# Effective breakdown area under drain bias

## Problem

An n-channel transistor of gate width $W$ and channel length $L$ is held at a constant gate voltage $V_G$ and a constant drain voltage $V_D$, both measured from the source. Breakdown spots appear in its gate oxide at a rate per unit area proportional to $\exp(gu)$, where $u$ is the local gate overdrive. The overdrive falls from $u_0$ at the source to $u_L$ at the drain.

- **(a)** Find the overdrive along a gradual square-law channel.
- **(b)** Define the effective breakdown area and express it as an integral over the channel.
- **(c)** Evaluate its ratio $f$ to the area that is effective at zero drain bias.
- **(d)** Derive bounds and limits of $f$, and a form suited to small drain bias.
- **(e)** Find the effect of the drain bias on the times and positions of the first and later spots.
- **(f)** Evaluate the results for a model transistor in the linear region at $V_D$ = 50 mV.

## Premises and conventions

The coordinate $x$ runs from the source, $x=0$, to the drain, $x=L$. The channel potential $V(x)$ is measured from the source, so $V(0)=0$ and $V(L)=V_D$. With the threshold voltage $V_T$, the local overdrive and its end values are

$$
u(x)=V_G-V_T-V(x),\qquad u_0=V_G-V_T,\qquad u_L=u_0-V_D .
$$

We take $0<V_D<u_0$, so that $0<u_L<u_0$ and the channel is inverted along its whole length. Zero drain bias is reached as a limit. Every comparison with zero drain bias is made at the same $V_G$ and $V_T$ unless stated otherwise.

**P1. Gradual channel.** The inversion charge per unit area is fixed by the local overdrive, $Q(x)=-C_{ox}u(x)$. The oxide capacitance per unit area $C_{ox}$ and the threshold voltage are independent of position, channel potential and time. The device is uniform across its width.

**P2. Square-law transport.** The channel current is a steady drift current of electrons with a constant mobility $\mu$. The gate current, including that through spots already formed, is set to zero in the current balance of the channel.

**P3. Independent spots.** The bias is applied at $t=0$ to an oxide without spots. The spots are points and form a Poisson process in position and time on the rectangle of area $WL$ above the channel. Counts in disjoint regions or disjoint time intervals are therefore independent, and a spot leaves the rate of further spots unchanged.

**P4. Local rate.** The mean number of spots formed per unit area and unit time is

$$
r(x,t)=\rho(t)\,e^{g u(x)} . \tag{1}
$$

The constant $g>0$ has the dimension of an inverse voltage. The function $\rho(t)$ is the same at every position and for every bias.

**P5. Power law in time.** Where times are calculated, we take $\int_0^t\rho(t')\,dt'=Ct^{\beta}$ with positive constants $C$ and $\beta$. Parts (a) to (d) do not use this premise.

## Solution

### (a) Overdrive along the channel

**Step 1. Write the local current.** The field along the channel is $E_x=-dV/dx$. Electrons drift against it with the velocity $v=-\mu E_x=\mu\,dV/dx$. The current in the direction of increasing $x$ is $WQv$. We count the drain current $I_D$ as positive when it flows from drain to source, so $I_D=-WQv$. Inserting P1, and using $dV/dx=-du/dx$ from the definition of $u$, gives

$$
I_D=W\mu C_{ox}\,u\,\frac{dV}{dx}=-\frac{W\mu C_{ox}}{2}\,\frac{d(u^2)}{dx}. \tag{2}
$$

**Step 2. Use current conservation.** By P2 no charge accumulates in the channel and none leaves through the gate, so $I_D$ is independent of $x$. Equation (2) then says that $u^2$ has a constant slope. Integration from the source to $x$ gives

$$
u_0^2-u(x)^2=\frac{2I_D\,x}{W\mu C_{ox}} .
$$

At $x=L$ this is the square law,

$$
I_D=\frac{W\mu C_{ox}}{2L}\,(u_0^2-u_L^2)=\frac{W\mu C_{ox}}{L}\left(u_0V_D-\frac{V_D^2}{2}\right). \tag{3}
$$

**Step 3. Eliminate the current.** We insert (3) into the preceding relation and take the positive root, because the channel is inverted:

$$
u(x)=\sqrt{u_0^2-(u_0^2-u_L^2)\,\frac{x}{L}} . \tag{4}
$$

The mobility, the capacitance and the width have cancelled. The slope of the profile is

$$
\frac{du}{dx}=-\frac{u_0^2-u_L^2}{2Lu}. \tag{5}
$$

It is negative throughout the channel, so each overdrive between $u_L$ and $u_0$ belongs to one position. This allows $u$ to replace $x$ as a variable of integration.

### (b) Definition of the effective area

**Step 4. Count the spots.** By P3 and (1), the number of spots formed up to time $t$ in a strip of length $dx$ and width $W$ is a Poisson variable with mean

$$
dN=W\,dx\;e^{gu(x)}\int_0^t\rho(t')\,dt' .
$$

At zero drain bias $u=u_0$ everywhere, and the mean number of spots per unit area is

$$
n_0(t)=e^{gu_0}\int_0^t\rho(t')\,dt' .
$$

In terms of this density, $dN=n_0(t)\,e^{g[u(x)-u_0]}\,W\,dx$. A sum of independent Poisson variables is a Poisson variable whose mean is the sum of their means. The total number $K$ of spots in the oxide therefore obeys

$$
\Pr(K=k)=\frac{N^k}{k!}\,e^{-N},\qquad N(t)=n_0(t)\,W\int_0^L e^{g[u(x)-u_0]}\,dx . \tag{6}
$$

**Step 5. Compare with a uniformly stressed oxide.** An oxide of area $A$ at zero drain bias has the mean count $A\,n_0(t)$. We define the effective area $A_{\mathrm{eff}}$ as the value of $A$ for which this count equals $N(t)$. At zero drain bias the integrand in (6) is 1 and $A_{\mathrm{eff}}=WL$. The effective area fraction is thus

$$
f=\frac{A_{\mathrm{eff}}}{WL}=\frac{1}{L}\int_0^L e^{g[u(x)-u_0]}\,dx,\qquad N(t)=f\,WL\,n_0(t). \tag{7}
$$

The fraction is independent of time, because the rate (1) is a product of a function of time and a function of position. A Poisson distribution is fixed by its mean. The biased transistor and the uniformly stressed oxide of area $fWL$ therefore have the same distribution of spot counts at every time.

### (c) Evaluation of the area fraction

**Step 6. Change the variable.** From (5),

$$
dx=-\frac{2Lu}{u_0^2-u_L^2}\,du .
$$

The limits $x=0$ and $x=L$ become $u=u_0$ and $u=u_L$. Reversing them absorbs the minus sign:

$$
f=\frac{2}{u_0^2-u_L^2}\int_{u_L}^{u_0}u\,e^{g(u-u_0)}\,du . \tag{8}
$$

The weight $2u/(u_0^2-u_L^2)$ is the share of the gate area per unit interval of overdrive, and its integral from $u_L$ to $u_0$ is 1. It increases with $u$: by (5) the profile is flattest at the source, so a given interval of overdrive occupies a longer stretch of channel there.

**Step 7. Integrate by parts.** We differentiate the factor $u$ and integrate the exponential:

$$
\int u\,e^{g(u-u_0)}\,du=\frac{u}{g}\,e^{g(u-u_0)}-\frac{1}{g}\int e^{g(u-u_0)}\,du=\frac{G(u)}{g^2}+\text{const},
$$

where

$$
G(u)=(gu-1)\,e^{g(u-u_0)} . \tag{9}
$$

Differentiation confirms this, since $G'(u)=[g+g(gu-1)]\,e^{g(u-u_0)}=g^2u\,e^{g(u-u_0)}$.

**Step 8. Insert the limits.** At the source $G(u_0)=gu_0-1$, and at the drain $G(u_L)=(gu_L-1)\,e^{-g(u_0-u_L)}$. Equation (8) becomes

$$
\boxed{\,f=\frac{2\left[(gu_0-1)-(gu_L-1)\,e^{-g(u_0-u_L)}\right]}{g^2\,(u_0^2-u_L^2)}\,} \tag{10}
$$

This holds under P1 to P4 for $g>0$ and $0<u_L<u_0$. It is a function of the two dimensionless products $gu_0$ and $gu_L$, and it contains neither $W$, $L$, $\mu$, $C_{ox}$ nor $\rho(t)$.

### (d) Bounds, limits and small drain bias

**Step 9. Bound the fraction.** Inside the channel $u_L<u(x)<u_0$, so the integrand of (7) lies between $e^{-gV_D}$ and 1. Its average does too:

$$
e^{-gV_D}<f<1 . \tag{11}
$$

Both bounds tend to 1 as $V_D\to0$ or as $g\to0$. Hence $f\to1$ when the overdrive becomes uniform, and also when the rate ceases to depend on it.

Equation (4) can be written as $u^2=u_0^2(1-x/L)+u_L^2\,x/L$. Raising $V_D$ at fixed $u_0$ lowers $u_L$, and with it $u(x)$ at every $x>0$. The fraction $f$ therefore decreases strictly with drain bias.

**Step 10. Take the limits of pinch-off and of a steep rate law.** As $u_L\to0$, at the edge of the allowed bias range, (10) tends to

$$
f\to\frac{2\left(gu_0-1+e^{-gu_0}\right)}{(gu_0)^2}.
$$

As $g\to\infty$ at fixed $u_0$ and $u_L$, the exponential term in (10) vanishes and $(gu_0-1)/g\to u_0$. With (5),

$$
gf\to\frac{2u_0}{u_0^2-u_L^2}=\frac{1}{L\,\lvert du/dx\rvert_{x=0}} .
$$

In this limit the effective length $fL$ is asymptotically the distance over which the overdrive, continued with its slope at the source, falls by $1/g$.

**Step 11. Separate the curvature of the profile.** The numerator and the denominator of (10) both vanish as $V_D\to0$. To obtain a form suited to small bias, we introduce

$$
\bar u=\frac{u_0+u_L}{2},\qquad h=\frac{gV_D}{2},\qquad \varepsilon=\frac{V_D}{2\bar u}=\frac{V_D}{2u_0-V_D},
$$

and substitute $u=\bar u\,(1+\varepsilon s)$ with $-1\le s\le1$. Then $du=(V_D/2)\,ds$, $u_0^2-u_L^2=2\bar uV_D$ and $g(u-u_0)=h(s-1)$. Equation (8) turns into

$$
f=\frac{e^{-h}}{2}\int_{-1}^{1}(1+\varepsilon s)\,e^{hs}\,ds .
$$

The two integrals needed are

$$
\frac12\int_{-1}^{1}e^{hs}\,ds=\frac{\sinh h}{h},\qquad
\frac12\int_{-1}^{1}s\,e^{hs}\,ds=\frac{h\cosh h-\sinh h}{h^2},
$$

the second being the derivative of the first with respect to $h$. Taking out the factor $e^{-h}\sinh h/h=(1-e^{-2h})/(2h)$ gives

$$
f=f_{\mathrm{lin}}\,\bigl[1+\varepsilon\Lambda(h)\bigr],\qquad
f_{\mathrm{lin}}=\frac{1-e^{-gV_D}}{gV_D},\qquad
\Lambda(h)=\coth h-\frac1h . \tag{12}
$$

No term has been dropped, so (12) equals (10). Inserting the straight profile $u=u_0-V_Dx/L$ into (7) gives $f_{\mathrm{lin}}$. The term $\varepsilon\Lambda(h)$ is therefore the relative change caused by the curvature of the square-law profile.

**Step 12. Bound the curvature term.** Let $B(h)=h\cosh h-\sinh h$, so that $\Lambda=B/(h\sinh h)$. Since $B(0)=0$ and $B'(h)=h\sinh h>0$ for $h>0$, both $B$ and $\Lambda$ are positive.

Next let $D(h)=\tfrac13h^2\sinh h-B(h)$. Then $D(0)=0$ and

$$
D'(h)=\tfrac23h\sinh h+\tfrac13h^2\cosh h-h\sinh h=\tfrac13h\,B(h)>0 .
$$

Thus $D>0$, and division by $h\sinh h$ shows that $\Lambda<h/3$. Together with (12) this gives

$$
0<\frac{f}{f_{\mathrm{lin}}}-1<\frac{\varepsilon h}{3}=\frac{gV_D^2}{6\,(2u_0-V_D)} . \tag{13}
$$

The straight profile underestimates the effective area, and (13) limits the size of the correction.

**Step 13. Expand in the drain bias.** The exponential series gives $f_{\mathrm{lin}}=1-gV_D/2+g^2V_D^2/6+O(V_D^3)$. From $B=h^3/3+O(h^5)$ and $h\sinh h=h^2+O(h^4)$ we have $\Lambda=h/3+O(h^3)$, and so $\varepsilon\Lambda=gV_D^2/(12u_0)+O(V_D^3)$. The product in (12) is

$$
f=1-\frac{gV_D}{2}+\left(\frac{g^2}{6}+\frac{g}{12u_0}\right)V_D^2+O(V_D^3). \tag{14}
$$

Two different ratios have appeared. By P1 the inversion charge falls from source to drain by the fraction $V_D/u_0$. By (14) the effective area falls, to first order, by the fraction $gV_D/2$. When $gu_0$ is large, a drain bias that leaves the charge nearly uniform can still remove a substantial part of the effective area.

### (e) First and later spots

**Step 14. Fix the time scale at zero drain bias.** With P5 the mean count at zero drain bias is

$$
WL\,n_0(t)=WLC\,e^{gu_0}\,t^{\beta}=\left(\frac{t}{\eta_0}\right)^{\beta},\qquad
\eta_0=(WLC)^{-1/\beta}\,e^{-gu_0/\beta}.
$$

The probability of no spot is $\exp[-(t/\eta_0)^\beta]$, so the time to first breakdown has a Weibull distribution with shape parameter $\beta$ and scale $\eta_0$. We define the voltage acceleration factor of this time as $\gamma=-\partial\ln\eta_0/\partial V_G$. Since $\partial u_0/\partial V_G=1$, it follows that $\gamma=g/\beta$, or

$$
g=\beta\gamma . \tag{15}
$$

The coefficient $g$ in (10) belongs to the spot rate. An acceleration factor stated for the time to breakdown has to be multiplied by $\beta$ before it is used there.

**Step 15. Apply the drain bias.** By (7) the mean count is multiplied by $f$:

$$
N(t)=f\left(\frac{t}{\eta_0}\right)^{\beta}=\left(\frac{t}{\eta}\right)^{\beta},\qquad \eta=\eta_0\,f^{-1/\beta}. \tag{16}
$$

The shape parameter is unchanged, and $\eta>\eta_0$ because $f<1$.

The same count results at zero drain bias if the gate voltage is lowered by an amount $\Delta V_G$ with $e^{-g\Delta V_G}=f$. From (12),

$$
\Delta V_G=-\frac{\ln f}{g}=\frac{V_D}{2}-\frac1g\ln\left[\frac{\sinh h}{h}\,\bigl(1+\varepsilon\Lambda(h)\bigr)\right]. \tag{17}
$$

Both factors inside the logarithm exceed 1, and $f<1$, so $0<\Delta V_G<V_D/2$.

**Step 16. Find the time of the $k$-th spot.** The $k$-th spot has appeared by time $t$ if the count at that time is at least $k$. From (6), the distribution function of its time is

$$
F_k(t)=1-e^{-N(t)}\sum_{j=0}^{k-1}\frac{N(t)^j}{j!}. \tag{18}
$$

Time and bias enter through $N(t)$. A chosen value of $F_k$ thus corresponds to a value of $N$ that is independent of bias. Let $N_k$ be the value at which $F_k=1/2$. For the first two spots, $N_1=\ln2$, and $N_2$ solves $(1+N_2)\,e^{-N_2}=1/2$. By (16) the median times are

$$
t_k=\eta_0\left(\frac{N_k}{f}\right)^{1/\beta}. \tag{19}
$$

The same argument applies to any other quantile. The drain bias therefore stretches every quantile of the time of every spot by the common factor $f^{-1/\beta}$.

If the first breakdown occurred at time $t'$, the number of further spots up to a later time $t$ is, by P3, a Poisson variable with mean $N(t)-N(t')$. The probability that no further spot has appeared is

$$
\exp\left[-f\,\frac{t^{\beta}-t'^{\,\beta}}{\eta_0^{\beta}}\right].
$$

The fraction (10) thus governs the interval after the first breakdown as well as the interval before it.

**Step 17. Find the positions of the spots.** Given that a spot appears at time $t$, the probability that it lies in the strip $dx$ is the rate in that strip divided by the rate in the whole oxide. The factor $\rho(t)$ cancels, which leaves the probability density

$$
p(x)=\frac{e^{g[u(x)-u_0]}}{fL},\qquad \frac{p(0)}{p(L)}=e^{gV_D}. \tag{20}
$$

This density is independent of time, and by P3 it is independent of earlier spots. Successive spots therefore have independent positions with the same distribution. Repeating Steps 6 to 8 with the upper limit $x$ in place of $L$ gives the probability that a spot lies between the source and $x$:

$$
P(x)=\frac{G(u_0)-G\bigl(u(x)\bigr)}{G(u_0)-G(u_L)} . \tag{21}
$$

For the source half of the channel, (4) gives $u(L/2)=\sqrt{(u_0^2+u_L^2)/2}$. Because $p(x)$ decreases along the channel, $P(L/2)>1/2$. By independence, the first two spots both lie in the source half with probability $P(L/2)^2$.

### (f) Numerical illustration

A model transistor is stressed at $V_G$ = 2.0 V with a drain bias $V_D$ = 50 mV. Its assumed parameters are a threshold voltage $V_T$ = 0.4 V, a channel length $L$ = 500 nm, a Weibull shape parameter $\beta$ = 1.2, a voltage acceleration factor $\gamma$ = 10 V⁻¹, and a time scale $\eta_0$ = 100 s at this gate voltage and zero drain bias. All results below are those of this model.

**Bias point.** The overdrives are $u_0$ = 1.60 V and $u_L$ = 1.55 V. Since $u_L>0$, the transistor is in the linear region and the bias lies in the range of the derivation. Equation (15) gives $g$ = 12 V⁻¹.

**Area fraction.** The terms of (10) are:

| Quantity | Value |
|---|---|
| $gu_0$ | 19.2 |
| $gu_L$ | 18.6 |
| $g(u_0-u_L)=gV_D$ | 0.600 |
| $e^{-gV_D}$ | 0.5488 |
| Numerator of (10) | 17.08 |
| Denominator of (10) | 22.68 |

Their quotient is **$f$ = 0.7532**, so the effective area is the gate width times a length $fL$ = 377 nm. The inversion charge falls by 3.1 % from source to drain, while the effective area falls by the larger amount of 24.7 %.

**Check with the factorised form.** Here $h$ = 0.300, $\varepsilon$ = 0.0159 and $\Lambda(h)$ = 0.0994. The straight profile gives $f_{\mathrm{lin}}$ = 0.7520. The curvature raises this by 0.1578 %, below the bound of 0.1587 % from (13), and restores the value of $f$ found from (10).

The effective area begins to shrink at a much smaller drain bias than the inversion charge at the drain, as the plot of $f$ and $u_L/u_0$ against $V_D$ shows for fixed $u_0$ = 1.60 V and $g$ = 12 V⁻¹. The straight-profile result $f_{\mathrm{lin}}$ follows $f$ closely at small bias and falls visibly below it only when $V_D$ reaches a few tenths of a volt. The lower bound $e^{-gV_D}$ of (11) drops much faster than $f$, because the oxide near the source remains at nearly the full overdrive.

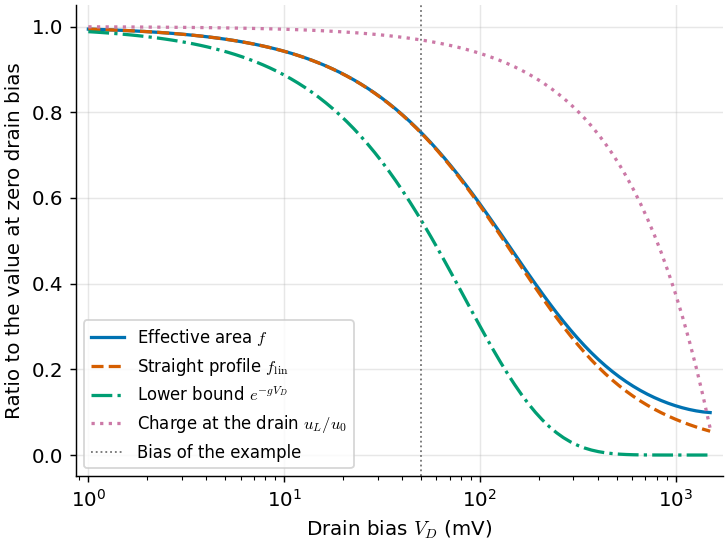

**Positions.** By (20), the spot density at the source is 1.82 times that at the drain. By (21), a spot lies in the source half with probability 0.574, and the first two spots both lie there with probability 0.330.

**Times.** By (16) the time scale grows by the factor $f^{-1/\beta}$ = 1.27, to $\eta$ = 127 s. Equation (19) gives the median times:

| Spot | $N_k$ | Median at zero drain bias (s) | Median at 50 mV (s) |
|---|---|---|---|
| First | 0.693 | 73.7 | 93.3 |
| Second | 1.68 | 154 | 195 |

In this model the drain bias of 50 mV reduces the effective breakdown area to 75.3 % of the gate area and lengthens the median times of the first and second spots by 26.6 % each. By (17), the same change results at zero drain bias from lowering the gate voltage by 23.6 mV.